# Current along an air channel near starvation

Air enters a straight channel above a fuel-cell cathode and loses oxygen on its way to the outlet. The problems below find how the current follows the oxygen, what this costs in overpotential, and where the current reaches its ceiling. At each line marked **Predict**, write down an answer before reading on.

## Model and conventions

The electrode reaction is $\mathrm{O_2 + 4H^+ + 4e^- \to 2H_2O}$, so each oxygen molecule takes four electrons. The coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=L$. The local current density $j(z)$ and the overpotential $\eta$ are both counted positive for oxygen reduction. The mean current density is

$$J=\frac1L\int_0^L j(z)\,dz .$$

The model rests on these premises:

- The state is steady, and the gas moves at a constant velocity $v$ through a channel of height $h$.
- The oxygen concentration $c(z)$ is uniform over the channel's cross-section, and oxygen travels along $z$ by flow alone.
- The electrode covers the whole floor of the channel.
- Oxygen reaches the catalyst by diffusion straight through a porous layer of thickness $l$ with effective diffusion coefficient $D$.
- The catalyst layer is thin, with one oxygen concentration $c_t(z)$ at each $z$.
- The kinetics are of Tafel form and first order in oxygen, and $\eta$ is the same at every $z$.

The inlet concentration is $c_0$. The stoichiometry $\lambda$ is the oxygen supplied divided by the oxygen consumed, and $\lambda>1$ throughout. Starvation is the approach of $\lambda$ to 1.

## Problem 1: What must leave the channel?

Write the oxygen balance of a thin slice of channel. Then find the outlet concentration in terms of $c_0$ and $\lambda$.

**Predict:** does the outlet concentration depend on the kinetics once $\lambda$ is fixed?

### Solution

Per unit width of channel, the flow carries $hvc$ moles of oxygen per second. Over a length $dz$ the electrode removes $j\,dz/(4F)$ moles per second. Hence

$$hv\,\frac{dc}{dz}=-\frac{j}{4F}.$$

The supply per unit width is $hvc_0$, and the total consumption is $JL/(4F)$. Their ratio is

$$\lambda=\frac{4Fhvc_0}{JL}.$$

Using this to remove $hv$ from the balance gives

$$\frac{dc}{dz}=-\frac{c_0}{\lambda L}\,\frac{j}{J}.$$

Integrate from inlet to outlet. The integral of $j/J$ is $L$ by the definition of $J$, so

$$c(L)=c_0\left(1-\frac1\lambda\right).$$

No rate law was used. At fixed $\lambda$ the kinetics can shape the path from inlet to outlet, but they can't move its end point.

## Problem 2: How does the local current answer to the local oxygen?

The rate law is

$$j=j_0\,\frac{c_t}{c_0}\,e^{\eta/b},$$

where $j_0$ is the exchange current density at the inlet concentration, per unit area of electrode, and $b$ is the Tafel slope per factor of $e$ in current. Eliminate $c_t$.

**Predict:** the diffusion layer lowers $c_t$ below $c$. Will it spoil the proportionality between current and oxygen?

### Solution

The flux through the porous layer must supply the current:

$$j=\frac{4FD\,(c-c_t)}{l}.$$

Define the limiting current density at the inlet, where $c=c_0$ and $c_t=0$:

$$j_L=\frac{4FDc_0}{l}.$$

The flux equation then becomes

$$\frac{c_t}{c_0}=\frac{c}{c_0}-\frac{j}{j_L}.$$

Insert this in the rate law and collect the terms in $j$:

$$j\left(1+\frac{j_0}{j_L}e^{\eta/b}\right)=j_0\,\frac{c}{c_0}\,e^{\eta/b}.$$

Therefore

$$j=k\,\frac{c}{c_0},\qquad k=\frac{j_0e^{\eta/b}}{1+(j_0/j_L)\,e^{\eta/b}}.$$

The proportionality survives, because both diffusion and kinetics are linear in concentration. Since $\eta$ is uniform, $k$ is one number for the whole channel. At the inlet $c=c_0$, so $k$ is the inlet current density.

## Problem 3: What is the profile?

Combine the two results and find $c(z)$, $j(z)$ and $k$ at a given $J$ and $\lambda$.

**Predict:** the rate of loss is proportional to what remains. Which function follows, and which condition fixes its decay length?

### Solution

With $j=kc/c_0$ the balance reads

$$\frac{dc}{dz}=-\frac{k}{\lambda JL}\,c,$$

and its solution is an exponential:

$$c=c_0\exp\left(-\frac{k}{\lambda J}\,\frac zL\right).$$

Problem 1 supplies the missing condition. At $z=L$ the exponential must equal $1-1/\lambda$, so

$$\frac{k}{\lambda J}=-\ln\left(1-\frac1\lambda\right).$$

Hence $k=fJ$ with

$$f=-\lambda\ln\left(1-\frac1\lambda\right).$$

The profiles are

$$c=c_0\left(1-\frac1\lambda\right)^{z/L},\qquad j=fJ\left(1-\frac1\lambda\right)^{z/L}.$$

At fixed $J$ and $\lambda$, the profile contains neither $j_0$, nor $b$, nor $D$. These parameters decide which overpotential is needed to drive it.

## Problem 4: How uneven is the current?

Show that $f>1$ and that $f$ falls as $\lambda$ rises. Find the place where the local current equals the mean, and the share of the current carried by the first half of the channel.

**Predict:** does the local current cross its mean before or after the middle of the channel?

### Solution

Write $q=1-1/\lambda$ and $a=-\ln q$, so that $a>0$. Averaging $j$ over the channel must return $J$, which gives

$$\frac1f=\int_0^1e^{-ax}\,dx=\frac{1-e^{-a}}{a}.$$

The integrand lies below 1 for $x>0$, so $f>1$. As $\lambda$ rises, $q$ rises and $a$ falls. The integral then grows, and $f$ falls.

For abundant air, the logarithmic series gives

$$f=1+\frac1{2\lambda}+\frac1{3\lambda^2}+\dots,$$

which tends to 1. For $\lambda\to1$ the logarithm diverges, and $f$ grows without bound.

The current equals its mean where $fe^{-az/L}=1$, so

$$\frac{z_m}{L}=\frac{\ln f}{a}.$$

To place this point, use $f=a/(1-e^{-a})$, which can be written as

$$f=e^{a/2}\,\frac{a/2}{\sinh(a/2)}.$$

Because $\sinh(a/2)>a/2$, it follows that $f<e^{a/2}$ and $z_m<L/2$. The crossing comes before the middle.

The first half carries the share

$$S=\int_0^{1/2}f\,q^x\,dx=\lambda\,(1-\sqrt q)=\frac{1-\sqrt q}{1-q}=\frac1{1+\sqrt q}.$$

The table evaluates these formulas.

| $\lambda$ | inlet $j/J=f$ | outlet $j/J=fq$ | share $S$ |
|---|---|---|---|
| 1.05 | 3.20 | 0.152 | 0.821 |
| 1.2 | 2.15 | 0.358 | 0.710 |
| 2 | 1.39 | 0.693 | 0.586 |
| 4 | 1.15 | 0.863 | 0.536 |

## Problem 5: What overpotential does the mean current need?

Derive $\eta(J)$ at fixed $\lambda$ and find the largest mean current density.

**Predict:** as the current approaches its ceiling, where does the catalyst run out of oxygen first: at the rich inlet or at the poor outlet?

### Solution

Set $k=fJ$ in the result of Problem 2 and solve for the exponential:

$$j_0e^{\eta/b}\left(1-\frac{fJ}{j_L}\right)=fJ.$$

Taking the logarithm gives the polarization curve

$$\eta=b\ln\frac{fJ}{j_0}-b\ln\left(1-\frac{fJ}{j_L}\right).$$

The second term diverges as $fJ\to j_L$. At fixed stoichiometry, the mean limiting current density is therefore

$$J_\lambda=\frac{j_L}{f}.$$

To answer the prediction, divide the flux equation by $c/c_0$ and use $j=fJ\,c/c_0$:

$$\frac{c_t}{c}=1-\frac{fJ}{j_L}.$$

The right-hand side doesn't contain $z$. At every point the catalyst sees the same fraction of the oxygen in the channel above it. That fraction vanishes along the whole channel at once, so neither end runs out first.

## Problem 6: What if the flow is fixed instead?

In Problem 5 the air flow had to rise with $J$ to hold $\lambda$ constant. Now hold $v$ constant and raise $J$. Find the new ceiling and compare the slopes $d\eta/dJ$ at the same operating point.

**Predict:** is the ceiling at fixed flow higher or lower than $j_L/f$?

### Solution

Let $G$ be the mean current density that would consume all the oxygen supplied:

$$G=\frac{4Fhvc_0}{L}=\lambda J.$$

At fixed flow, $G$ is constant and $\lambda=G/J$ falls as $J$ rises. The inlet current density becomes

$$k=fJ=-G\ln\left(1-\frac JG\right).$$

The ceiling is reached when $k\to j_L$. Solving for $J$ gives

$$J_G=G\left(1-e^{-j_L/G}\right).$$

To compare the ceilings, define $m(s)=\int_0^1e^{-sx}dx=(1-e^{-s})/s$, which falls as $s$ rises. Then $J_G=j_L\,m(j_L/G)$. Since $a=k/G$, Problem 4 gives $j_L/f=j_L\,m(k/G)$. Any operating point has $k<j_L$, and therefore

$$J_G<\frac{j_L}{f}.$$

The ceiling at fixed flow is lower. It also lies below $G$: some oxygen still leaves the channel when the catalyst has none, because diffusion limits how fast the electrode can take it. The stoichiometry at this ceiling is

$$\lambda_{\min}=\frac{G}{J_G}=\frac1{1-e^{-j_L/G}}.$$

**Predict:** both operating modes share the same point on the polarization curve. Do they share its slope?

In terms of $k$, the overpotential is $\eta=b\ln(k/j_0)-b\ln(1-k/j_L)$, so

$$\frac{d\eta}{dJ}=\frac{b\,j_L}{k\,(j_L-k)}\,\frac{dk}{dJ}.$$

The first factor is common to both modes. The second is

$$\left.\frac{dk}{dJ}\right|_\lambda=f,\qquad \left.\frac{dk}{dJ}\right|_G=\frac{1}{1-J/G}=\frac{\lambda}{\lambda-1}.$$

With $y=1/(\lambda-1)$, the first derivative is $\lambda\ln(1+y)$ and the second is $\lambda y$. Since $\ln(1+y)<y$ for $y>0$, the slope at fixed flow is the steeper one.

## Problem 7: An air cathode at stoichiometry 1.2

A model cathode runs at $J=$ 1 A/cm² and $\lambda=$ 1.2. Its assumed parameters are:

| Parameter | Assumed value |
|---|---|
| inlet oxygen concentration $c_0$ | 10 mol/m³ |
| effective diffusion coefficient $D$ | 0.015 cm²/s |
| porous layer thickness $l$ | 0.2 mm |
| channel length $L$ | 10 cm |
| channel height $h$ | 1 mm |
| Tafel slope $b$ | 30 mV |
| exchange current density $j_0$ | 10⁻⁶ A/cm² |

Find the air velocity, the current profile, the overpotential and both current ceilings.

**Predict:** by what factor does the inlet current density exceed the outlet one? Problem 3 gives the answer without any of the assumed parameters.

### Solution

**Flow.** The definition of $\lambda$ gives

$$v=\frac{\lambda JL}{4Fhc_0},$$

which is 0.311 m/s.

**Profile.** The inlet-to-outlet ratio is $1/q=\lambda/(\lambda-1)$, or 6.00. The nonuniformity factor is $f=$ 2.15. The local current density therefore falls from 2.15 A/cm² at the inlet to 0.358 A/cm² at the outlet. It passes its mean at $z_m=$ 4.27 cm, and the first half of the channel carries 71.0 percent of the current.

**Diffusion limit.** The inlet limiting current density is $j_L=$ 2.89 A/cm². The fraction of channel oxygen that remains at the catalyst is $1-fJ/j_L=$ 0.257, the same at every $z$.

**Overpotential.** The polarization curve gives $\eta=$ 478 mV. For comparison, let $\lambda\to\infty$ at the same $J$, so that $f\to1$. The overpotential is then 427 mV. The finite stoichiometry costs the difference,

$$\Delta\eta=b\ln f+b\ln\frac{1-J/j_L}{1-fJ/j_L},$$

which is 51.0 mV. The first term, 23.0 mV, comes from the higher inlet current density in the Tafel law. The second, 28.0 mV, comes from operating closer to the diffusion limit.

**Predict:** an operator wants more current. Which matters more here, the ceiling at fixed stoichiometry or the ceiling at fixed flow? Decide first what the air supply does when the load rises.

**Ceilings.** If the air supply follows the load and keeps $\lambda$ at 1.2, the ceiling is $j_L/f=$ 1.35 A/cm². If the flow stays where it is, $G=$ 1.20 A/cm² and the ceiling is $J_G=$ 1.09 A/cm². The room above the operating point is then 9.25 percent, against 34.6 percent with a supply that follows. At the fixed-flow ceiling the stoichiometry has dropped to $\lambda_{\min}=$ 1.10.

**Slopes.** At the operating point, $d\eta/dJ$ is 0.117 Ω cm² at fixed stoichiometry and 0.326 Ω cm² at fixed flow. A small rise in load thus costs 2.79 times as much overpotential when the air supply doesn't follow it.

The mean current density $J$ is plotted against the overpotential $\eta$ for the model cathode, once with $\lambda$ held at 1.2 and once with the flow held at $G=$ 1.20 A/cm², all other parameters being those of the table. The two curves cross at the operating point. Beyond it the fixed-flow curve climbs less and levels off at $J_G$, while the fixed-stoichiometry curve goes on towards the higher ceiling $j_L/f$.

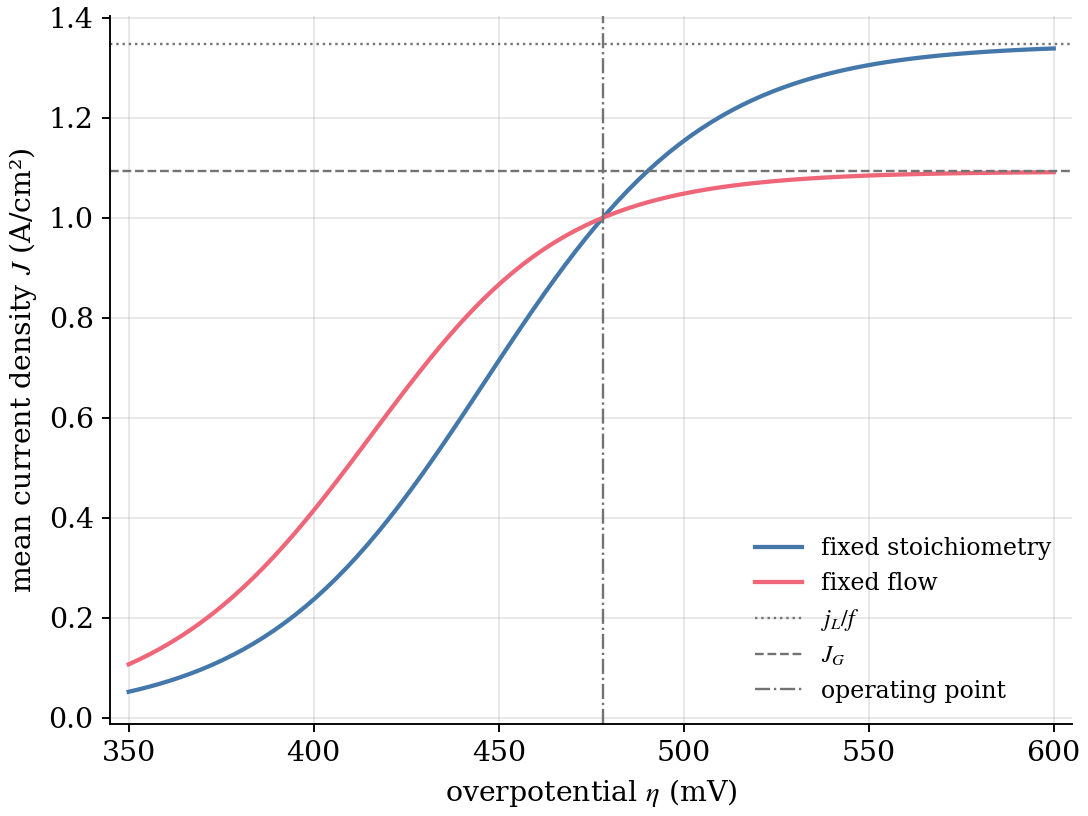

For this model cathode, the current ceiling depends on the air supply as well as on the electrode: at stoichiometry 1.2, holding the flow fixed brings the ceiling down from $j_L/f$ to $G(1-e^{-j_L/G})$.